# The recurrence in $j$ for Wigner functions: how a mean cosine responds to a change

## The question

A spherical particle in a process gas scatters unpolarised light into partial waves $j=1,\dots,N$. Let $g=\langle\cos\theta\rangle$ be the mean cosine of the scattering angle, weighted with the scattered intensity, and call $\Delta=1-g$ the *deflection*. The scattering is elastic, so $\Delta$ is the fraction of its forward momentum that the scattered light loses.

Take a model particle with an assumed radius $r$ of 8000 nm, lit at an assumed wavelength $\lambda$ of 500 nm in a gas that does not absorb. The model sets $N$ equal to the integer part of $2\pi r/\lambda$, which is 100. In the reference state the particle absorbs each of these partial waves completely and leaves the higher ones untouched. Does $\Delta$ rise or fall, and by what factor, when

1. the radius is halved,
2. the edge of the particle is softened,
3. the electric and magnetic partial waves are given different strengths,
4. the particle is made transparent?

A fifth question concerns a polar molecule of the gas: how does its energy shift in a static electric field respond to a change of the field or of the rotational state? All five answers follow from one recurrence.

## The recurrence

We use Condon–Shortley phases and define

$$d^j_{mm'}(\beta)=\langle jm|e^{-i\beta J_y/\hbar}|jm'\rangle ,\qquad x=\cos\beta .$$

These functions are real. Hold $m$ and $m'$ fixed and abbreviate them as $d^j$, where $j$ runs upward in unit steps from $j_0=\max(|m|,|m'|)$. They obey the orthogonality relation

$$\int_{-1}^{1}d^j\,d^{j'}\,dx=\frac{2\,\delta_{jj'}}{2j+1}. \tag{1}$$

Since $\cos\beta=d^1_{00}(\beta)$, multiplying by $\cos\beta$ couples an angular momentum 1 to $j$. The Clebsch–Gordan series for a product of rotation matrices gives

$$\cos\beta\;d^j_{mm'}=\sum_{j'=j-1}^{j+1}\langle jm,10|j'm\rangle\,\langle jm',10|j'm'\rangle\,d^{j'}_{mm'} .$$

For $j>0$ the coefficients $\langle jm,10|j'm\rangle$ with $j'=j+1$, $j$ and $j-1$ are, in that order,

$$\sqrt{\frac{(j+1)^2-m^2}{(j+1)(2j+1)}},\qquad \frac{m}{\sqrt{j(j+1)}},\qquad -\sqrt{\frac{j^2-m^2}{j(2j+1)}} .$$

Each coefficient is multiplied by its partner with $m'$, so the minus sign of the third drops out. Define

$$R_j=\sqrt{(j^2-m^2)(j^2-m'^2)}$$

and multiply the series by $j(j+1)(2j+1)$. The result is the three-term recurrence

$$(2j+1)\,[\,j(j+1)\cos\beta-mm'\,]\,d^j=j\,R_{j+1}\,d^{j+1}+(j+1)\,R_j\,d^{j-1}. \tag{2}$$

Because $R_{j_0}=0$, the last term is absent at the lowest $j$. For $j_0>0$ a single starting value therefore fixes the whole sequence.

By (1), the functions $u_j=\sqrt{(2j+1)/2}\;d^j$ are orthonormal. Projecting (2) onto them shows that $\cos\beta$ is a symmetric tridiagonal matrix, with

$$\langle j|\cos\beta|j\rangle=\frac{mm'}{j(j+1)},\qquad \langle j+1|\cos\beta|j\rangle=\frac{R_{j+1}}{(j+1)\sqrt{(2j+1)(2j+3)}} . \tag{3}$$

Reversing the sign of $m'$ reverses the diagonal elements and leaves the off-diagonal ones unchanged.

## Upward evaluation for scattering

Scattering by a sphere needs $m=1$ and $m'=\pm1$, with $\beta$ equal to the scattering angle $\theta$. Write $d^j_\pm=d^j_{1,\pm1}$. Then $R_j=j^2-1$, and dividing (2) by $j(j+1)$ gives

$$(2j+1)\,x\,d^j_\pm=w_j\,d^{j+1}_\pm\pm v_j\,d^j_\pm+w_{j-1}\,d^{j-1}_\pm , \tag{4}$$

$$w_j=\frac{j(j+2)}{j+1}=j+1-\frac1{j+1},\qquad v_j=\frac{2j+1}{j(j+1)}=\frac1j+\frac1{j+1}.$$

These weights satisfy

$$w_j+w_{j-1}+v_j=2j+1 . \tag{5}$$

To evaluate upward, start from $d^1_\pm=(1\pm x)/2$, use $w_0=0$, and solve (4) for $d^{j+1}_\pm$ at each step. The functions are related to the Legendre polynomials $P_j(x)$ through the angular functions $\pi_j$ and $\tau_j$ of Mie theory:

$$d^j_\pm=\frac{\pi_j\pm\tau_j}{j(j+1)},\qquad \pi_j=P_j',\qquad \tau_j=j(j+1)P_j-xP_j' .$$

This closed form checks the last step to $j=100$. At $\theta=\pi/3$ it gives −0.0218089 for $d^{98}_+$ and −0.0828797 for $d^{99}_+$. From these two values, (4) returns −0.0608662 for $d^{100}_+$, and the closed form gives −0.0608662.

## The deflection as a sum of squares

Mie theory describes a sphere by electric coefficients $a_j$ and magnetic coefficients $b_j$. The amplitudes for light polarised perpendicular and parallel to the scattering plane are

$$S_1=\sum_j v_j\,(a_j\pi_j+b_j\tau_j),\qquad S_2=\sum_j v_j\,(a_j\tau_j+b_j\pi_j).$$

In this convention the power absorbed from an electric partial wave is proportional to $\operatorname{Re}a_j-|a_j|^2=\tfrac14-|a_j-\tfrac12|^2$, and likewise for $b_j$. Complete absorption means $a_j=\tfrac12$, and no absorption means $|a_j-\tfrac12|=\tfrac12$. All sets of coefficients below are assumed and have non-negative absorption, and the results belong to these models.

Put $p_j=a_j+b_j$ and $q_j=a_j-b_j$. The combinations $S_\pm=S_1\pm S_2$ become

$$S_+=\sum_j(2j+1)\,p_j\,d^j_+,\qquad S_-=\sum_j(2j+1)\,q_j\,d^j_- .$$

For unpolarised light the intensity is proportional to $|S_1|^2+|S_2|^2$, and hence to $|S_+|^2+|S_-|^2$. Equations (1) and (4) do the angular integrals:

$$\int_{-1}^1|S_+|^2dx=2\sum_j(2j+1)|p_j|^2,$$

$$\int_{-1}^1x\,|S_+|^2dx=2\sum_j\left[v_j|p_j|^2+2w_j\operatorname{Re}(p_j^*p_{j+1})\right].$$

For $S_-$, replace $p_j$ by $q_j$ and $v_j$ by $-v_j$. Subtract the second integral from the first and use (5) to complete the squares. The terms in $v_j$ cancel for $S_+$ and add for $S_-$, which leaves

$$\Delta=\frac{\sum_j w_j\left(|p_{j+1}-p_j|^2+|q_{j+1}-q_j|^2\right)+2\sum_j v_j|q_j|^2}{\sum_j(2j+1)\left(|p_j|^2+|q_j|^2\right)} . \tag{6}$$

The sums run from 1 to $N$, with $p_{N+1}=q_{N+1}=0$. Equation (6) holds for any sphere whose coefficients vanish above $N$. Its denominator measures the scattered power. Its numerator names two sources of deflection: steps between neighbouring coefficients, and differences between $a_j$ and $b_j$.

In the reference state $p_j=1$ and $q_j=0$. There is a single step, at $j=N$, and $\sum_j(2j+1)=N(N+2)$. Therefore

$$\Delta_0=\frac{w_N}{N(N+2)}=\frac1{N+1}, \tag{7}$$

which is 0.00990. Each of the following changes starts from this state.

## Change 1: halve the radius

**Reasoning.** The step at the edge has a weight of about $N$, while the scattered power grows as $N^2$. Halving $N$ halves the numerator of (6) and quarters the denominator. The deflection should rise by a factor of about 2.

**Calculation.** The cutoff becomes 50. Equation (7) gives a deflection of 0.0196, which is 1.98 times the reference value.

## Change 2: soften the edge

Keep $q_j=0$ and let the coefficients fall linearly to zero in $L$ steps, with an assumed $L$ of 10:

$$p_j=\min\left(1,\frac{N+1-j}{L}\right).$$

**Reasoning.** One step of height 1 is replaced by $L$ steps of height $1/L$. The steps enter (6) squared, so their total is $L\cdot L^{-2}=1/L$. For $L\ll N$ the weights and the scattered power change little. The deflection should fall by a factor of about $L$.

**Calculation.** With $k=N+1-j$ counting inward from the edge, (6) becomes

$$\Delta=\frac{L^{-2}\sum_{j=N-L+1}^{N}w_j}{(N-L+1)(N-L+3)+\sum_{k=1}^{L-1}(2N+3-2k)\,(k/L)^2}.$$

The deflection is 0.00107, or 0.108 times the reference value. The numerator has dropped to 0.0955 of its former size and the scattered power to 0.882. This loss of power puts the ratio above the estimate $1/L$.

## Change 3: unbalance the electric and magnetic waves

Set $a_j=(1+\eta)/2$ and $b_j=(1-\eta)/2$ for $j\le N$, with real $\eta$ and $|\eta|\le1$. Then $p_j=1$ and $q_j=\eta$. We take an assumed $\eta$ of 1.

**Reasoning.** The edge term and the scattered power both acquire the factor $1+\eta^2$, which cancels. What remains is the diagonal element in (3): it is positive for $S_+$ and negative for $S_-$, so power placed in $S_-$ lowers the mean cosine. The deflection must rise for either sign of $\eta$. Since $v_j\approx2/j$, the sum of the $v_j$ is about $2\ln N$. Comparing $4\eta^2\ln N$ with the edge term $(1+\eta^2)N$ predicts

$$\frac{\Delta}{\Delta_0}\approx1+\frac{4\eta^2}{1+\eta^2}\,\frac{\ln N}{N}.$$

**Calculation.** With the harmonic numbers $H_N=\sum_{j=1}^N1/j$, the sum is $\sum_jv_j=H_N+H_{N+1}-1$, and

$$\Delta=\frac1{N+1}+\frac{2\eta^2}{1+\eta^2}\,\frac{H_N+H_{N+1}-1}{N(N+2)} . \tag{8}$$

The deflection rises by 9.29 percent, to 0.0108. For $N=1$ and $\eta=1$, a pure electric dipole, (8) gives $\Delta=1$ and thus $g=0$. The same imbalance therefore doubles the deflection of a particle with a single partial wave.

## Change 4: make the particle transparent

Let each partial wave pass with a phase that grows linearly from the edge inward:

$$q_j=0,\qquad p_j=1-e^{ik\delta},\qquad k=N+1-j,\qquad \delta=\frac{2\pi n}{N}.$$

The integer $n$, with $0<n<N$, counts the full turns of phase across the particle. Now $|a_j-\tfrac12|=|b_j-\tfrac12|=\tfrac12$, so nothing is absorbed. We compare two assumed values of $n$, 2 and 6.

**Reasoning.** Two effects compete. The unit step at the edge disappears, but a step of about $\delta$ appears at every $j$. For $\delta\ll1$ the numerator of (6) is about $\delta^2N^2/2$. The mean of $|p_j|^2$ over full turns is 2, so the denominator is about $2N^2$. Hence $\Delta\approx\delta^2/4$ and

$$\frac{\Delta}{\Delta_0}\approx\frac{\pi^2n^2}{N}.$$

As long as $\delta\ll1$, the deflection should fall for $n$ below $\sqrt N/\pi$, which is 3.18, and rise above it.

**Calculation.** Every step has $|p_{j+1}-p_j|^2=4\sin^2(\delta/2)$, and the weights add up to $N(N+3)/2-(H_{N+1}-1)$. For the denominator, $e^{iN\delta}=1$ gives $\sum_k\cos k\delta=0$ and $\sum_kk\cos k\delta=N/2$, so that

$$\sum_{k=1}^N(2N+3-2k)(2-2\cos k\delta)=2N(N+3).$$

Equation (6) then gives

$$\Delta=\sin^2\frac\delta2\left[1-\frac{2(H_{N+1}-1)}{N(N+3)}\right]. \tag{9}$$

The ratio $\Delta/\Delta_0$ is 0.398 for 2 turns and 3.54 for 6 turns. It is 0.894 at $n=3$ and 1.59 at $n=4$, so the effect changes sign where the estimate placed it.

The plot below compares $\Delta/\Delta_0$ from (9) with the estimate $\pi^2n^2/N$ for $N$ = 100 and $n$ up to $N/2$, with continuous curves drawn through the integer values of $n$. The two nearly coincide for a few turns and cross the reference level close to $n$ = 3.18. For many turns $\delta$ is no longer small, and the estimate keeps rising while the calculated ratio levels off, reaching 101 at $n=N/2$, where $\Delta$ is almost 1.

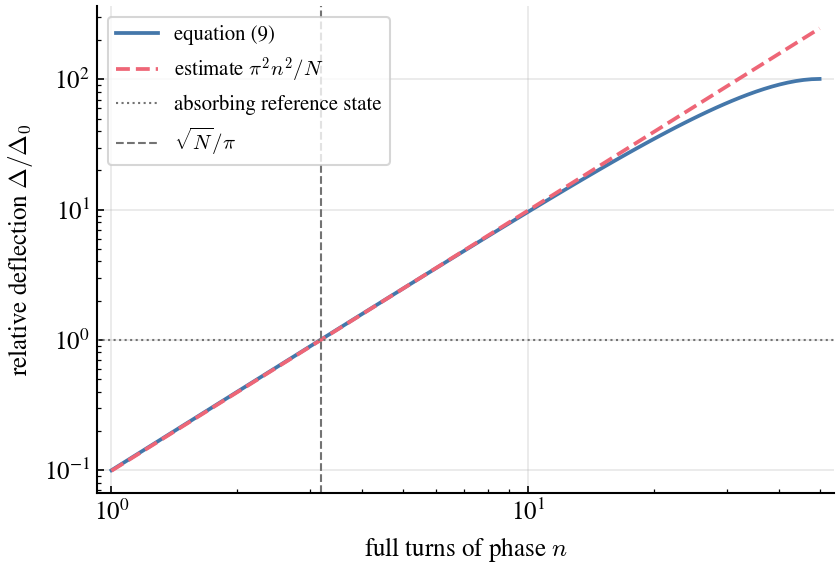

## The four changes compared

| Change | Effect on $\Delta$ | Estimated $\Delta/\Delta_0$ | Calculated $\Delta/\Delta_0$ |
|---|---|---|---|
| Radius halved | rises | 2 | 1.98 |
| Edge spread over 10 steps | falls | 0.100 | 0.108 |
| Electric and magnetic waves unbalanced | rises | 1.092 | 1.093 |
| Transparent, 2 turns | falls | 0.395 | 0.398 |
| Transparent, 6 turns | rises | 3.55 | 3.54 |

Each estimate has the right sign and lies within a tenth of the calculated ratio.

## Change 5: a polar molecule in a static field

Model a molecule of the process gas as a rigid symmetric top with a dipole moment $\mu$ along its axis. Let $\beta$ be the angle between the dipole and a uniform field $\mathcal E$ along $z$. The state $|JKM\rangle$ has angular momentum projections $\hbar M$ on $z$ and $\hbar K$ on the dipole direction. Its wavefunction is $d^J_{MK}(\beta)$ times a normalising constant and phase factors in the other two Euler angles. For $J>0$, (3) gives

$$\langle\cos\beta\rangle=\frac{MK}{J(J+1)} .$$

The field-free energy is $hBJ(J+1)$ plus a term fixed by $K$, where $B$ is the rotational constant in frequency units. The perturbation $-\mu\mathcal E\cos\beta$ conserves $M$ and $K$, and the levels with given $M$ and $K$ are not degenerate. For $\mu|\mathcal E|\ll hB$, first-order perturbation theory gives the Stark shift

$$W^{(1)}=-\mu\mathcal E\,\frac{MK}{J(J+1)} . \tag{10}$$

**Reasoning.** In the state $J=M=K=1$ the mean cosine is $\tfrac12$. The dipole leans along the field, and the level moves down. Doubling the field should double the shift. Reversing $K$ should reverse it, by the same sign change that separates $S_+$ from $S_-$. Raising $J$ to 2 increases $J(J+1)$ from 2 to 6 and should cut the shift to a third.

**Calculation.** Take an assumed dipole moment of 1 debye, an assumed $B$ of 10 GHz and a field of 100 V/cm, so that $\mu\mathcal E/(hB)$ is 0.00503. The table compares (10) with the shifts found by diagonalising the Hamiltonian over the ten lowest values of $J$, with both kinds of element in (3) included.

| Case | Predicted factor | $W^{(1)}/h$ (MHz) | Diagonalisation (MHz) |
|---|---|---|---|
| $J=M=K=1$ | 1 | −25.17 | −25.18 |
| Field doubled | 2 | −50.34 | −50.38 |
| $K$ reversed | $-1$ | 25.17 | 25.16 |
| $J$ raised to 2 | $1/3$ | −8.390 | −8.389 |

For this model molecule, the diagonal element $MK/[J(J+1)]$ gives the sign of each shift and its size to within one percent.